# Two-beam contrast with an attenuated phase-shifting mask: what happens when one thing changes?

## Starting point

A line-space mask has pitch $p$ = 500 nm at wafer scale. Its openings have amplitude transmission 1 and fill the fraction $d = 1/2$ of the pitch. The background between them has amplitude transmission $-t$, so its phase differs from that of the openings by $\pi$, and its intensity transmission is $T = t^2$.

The wavelength is $\lambda$ = 365 nm (i-line), the wafer side is air, and the numerical aperture has the assumed value 0.6. Two equally bright, mutually incoherent point poles illuminate the mask at direction sines $\pm S$, with $S = \lambda/(2p)$ = 0.365, also at wafer scale. The model is scalar, with a thin mask and an aberration-free lens of uniform pupil transmission.

Each pole sends the zero order and one first order through the lens, at sines $S$ and $-S$ or the reverse. The next orders lie at $\pm 3S$, outside the aperture.

**Question.** The background transmission is set for unit contrast. What does the contrast do if, one at a time,

1. the background transmission becomes $T$ = 8 %,
2. the openings widen to 275 nm at the same pitch,
3. the pitch becomes 600 nm at the same $d$, with the poles left in place,
4. the background phase is wrong by 10°?

## The tool: one formula for contrast

With an opening centred at $x=0$, the Fourier coefficients of the mask are

$$a_0 = d - t(1-d), \qquad a_1 = a_{-1} = (1+t)\,s, \qquad s = \frac{\sin \pi d}{\pi}.$$

In general the two order amplitudes may also differ in phase at the wafer, by $\varphi$. The two poles use opposite first orders, so their fringes shift in opposite directions. The average of the two intensities is

$$I(x) = |a_0|^2 + |a_1|^2 + 2|a_0||a_1|\cos\varphi\,\cos\frac{2\pi x}{p}.$$

Define the contrast as $C = (I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ and the imbalance as $u = \ln(|a_0|/|a_1|)$. Then

$$C = \frac{|\cos\varphi|}{\cosh u}, \qquad 1 - C \approx \frac{u^2+\varphi^2}{2} \quad \text{to leading order in small } u, \varphi.$$

Unit contrast therefore needs $u = 0$ together with $|\cos\varphi| = 1$. For real orders with $a_0>0$, this means $a_0=a_1$, which gives

$$t = \frac{d-s}{1-d+s}.$$

For $d = 1/2$ this is $t_b = (\pi-2)/(\pi+2)$ = 0.222, or $T$ = 4.93 %.

Two predictions follow before any change is worked out. No change can raise the contrast, because it starts at its upper bound. And a small change that shifts $u$ or $\varphi$ linearly costs contrast quadratically.

## Change 1: a more transparent background

**Reasoning.** Light from the background subtracts from the zero order and adds to the first order. More of it makes the zero order too weak, so $u$ becomes negative and the contrast falls. At $d=1/2$,

$$u = \ln\left(\frac{\pi}{2}\,\frac{1-t}{1+t}\right), \qquad \frac{du}{dt} = -\frac{2}{1-t^2}.$$

The amplitude rises from 0.222 to 0.283. The slope at balance predicts $u \approx$ −0.128 and a contrast loss of 0.818 %.

**Calculation.** The full formula gives $u$ = −0.130 and $C$ = 0.9916, a loss of 0.839 %.

## Change 2: wider openings

**Reasoning.** A wider opening adds to the zero order. The first order is stationary, because $\sin\pi d$ has its maximum at $d=1/2$. The zero order becomes too strong: $u$ is positive, and the contrast falls again.

For the size, write $d = 1/2 + \xi$ and keep $t=t_b$. Balance at $\xi=0$ means $(1-t_b)/2 = (1+t_b)/\pi$, hence

$$\frac{a_0}{a_1} = \frac{1+\pi\xi}{\cos\pi\xi}, \qquad u \approx \pi\xi.$$

Here $\xi$ = 0.050, which predicts $u \approx$ 0.157 and a loss of 1.23 %.

**Calculation.** The full ratio gives $u$ = 0.158 and $C$ = 0.9876, a loss of 1.24 %.

The signs of $u$ in changes 1 and 2 are opposite, so a more transparent background can repair the wider opening. The balance formula at the new $d$ asks for $t$ = 0.308, or $T$ = 9.50 %.

Repairing the wider opening means moving $t$ to the new balance, so the contrast is plotted against $t$ for openings of 250 nm and 275 nm, with the pitch held at 500 nm and $\varphi=0$. Each curve reaches unit contrast at its own balance, $t$ = 0.222 for the narrower opening and 0.308 for the wider one, and falls on both sides of it.

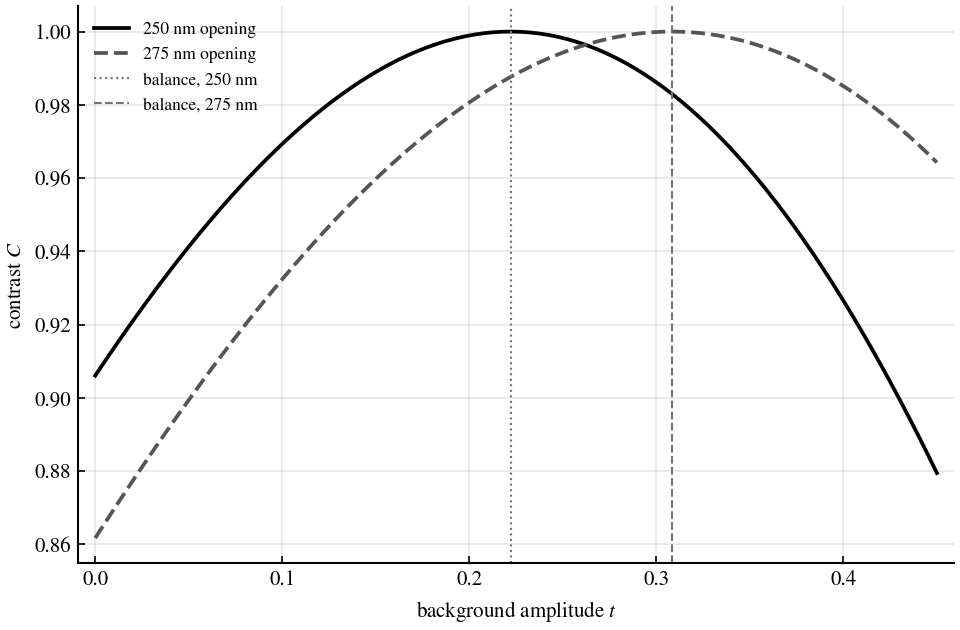

## Change 3: a longer pitch under fixed poles

**Reasoning.** The coefficients $a_0$ and $a_1$ contain $d$ but not $p$. As long as the same two orders pass, $u$ stays zero, and in focus $\varphi$ stays zero too. The predicted change in focus is none.

Out of focus the answer differs. At the original pitch the two beams make equal angles with the axis, so a defocus $z$ gives both the same phase. At the new pitch $p'$ the first order of the right-hand pole moves to the sine $S_1 = S - \lambda/p'$ = −0.243, while the zero order stays at $S$. The beams now acquire the phase difference

$$\varphi = \frac{2\pi z}{\lambda}\left(\sqrt{1-S_1^2}-\sqrt{1-S^2}\right) \approx \frac{\pi z}{\lambda}\left(S^2-S_1^2\right),$$

where the last form is the small-angle expansion. The contrast must fall with defocus. For an assumed $z$ = 500 nm the expansion predicts $\varphi \approx$ 0.319 rad and a loss of 5.07 %.

**Calculation.** The neighbouring orders of this pole lie at sines 0.973 and −0.852, both outside the aperture, so two-beam imaging survives. In focus $C=1$. At the stated defocus, the square roots give $\varphi$ = 0.335 rad and $C = \cos\varphi$ = 0.9444, a loss of 5.56 %.

## Change 4: a background phase error

**Reasoning.** Let the background amplitude be $-t\,e^{i\delta}$. At $d=1/2$,

$$a_0 = \tfrac12\left(1-t\,e^{i\delta}\right), \qquad a_1 = s\left(1+t\,e^{i\delta}\right).$$

Both magnitudes depend on $\cos\delta$, so $u$ starts at order $\delta^2$ and contributes to the loss at order $\delta^4$. The phases respond linearly: the background term turns $a_0$ and $a_1$ in opposite directions, and

$$\varphi \approx \left(\frac{t}{1+t}+\frac{t}{1-t}\right)\delta = \frac{2t}{1-t^2}\,\delta .$$

The contrast falls for either sign of $\delta$. The cause is the opposite displacement of the two poles' fringes, rather than unequal orders. The prediction is $\varphi \approx$ 0.0815 rad and a loss of 0.332 %.

**Calculation.** Since $\mathrm{Re}(a_0^*a_1) = s(1-t^2)/2$ at $d=1/2$, the contrast is

$$C = \frac{s(1-t^2)}{\tfrac14(1+t^2-2t\cos\delta)+s^2(1+t^2+2t\cos\delta)}.$$

This gives $C$ = 0.9967, a loss of 0.330 %.

## Summary

| Change | What moves | Predicted loss (%) | Calculated loss (%) |
|---|---|---|---|
| Background $T$ to 8 % | $u<0$ | 0.818 | 0.839 |
| Opening to 275 nm | $u>0$ | 1.23 | 1.24 |
| Pitch to 600 nm, in focus | nothing | 0 | 0 |
| Pitch to 600 nm, defocus 500 nm | $\varphi$ | 5.07 | 5.56 |
| Phase error 10° | $\varphi$ | 0.332 | 0.330 |

To predict another change, ask two questions: does it alter the ratio of the order magnitudes, and does it alter their relative phase? The first answer gives $u$, the second gives $\varphi$, and half the sum of their squares gives the leading contrast loss.